An undoped film grows at rate $v$ for time $t$ on a uniformly doped substrate of concentration $C_s$. The model uses one constant diffusivity $D$, close to that of boron in silicon, and lets no dopant escape through the surface. From the shape of the orange curve in (b), name what limits the film's dopant content at each end. Then take the film at the green diamond and double its thickness, either by doubling $v$ or by doubling $t$. Which route puts more dopant into the film?

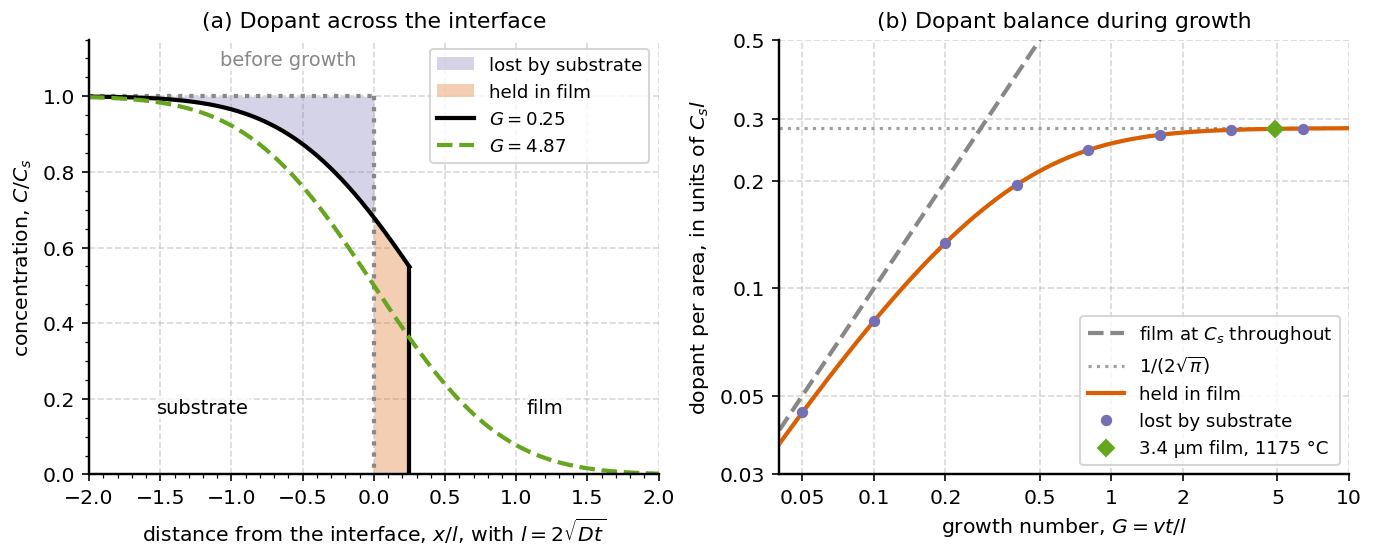

**Reasoning.** At the left end, the orange curve approaches the grey dashed line: the content tends to $C_s vt$, so growth is the limit. The black profile in (a) shows why: where it is cut off at the film surface, the concentration is still a large fraction of $C_s$.

At the right end the curve levels off, and diffusion is the limit. The vertical axis is scaled by $C_s l$, with $l=2\sqrt{Dt}$, so a level curve means a content that still grows with time:

$$Q \approx \frac{C_s l}{2\sqrt{\pi}} = C_s\sqrt{\frac{Dt}{\pi}}$$

The rate $v$ has dropped out. Both routes move the diamond to the right along the plateau, but only doubling $t$ lengthens $l$. **Doubling the time wins:** it raises the content by about $\sqrt{2}$, while doubling the rate leaves it almost unchanged.

Time and hardware: the run behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
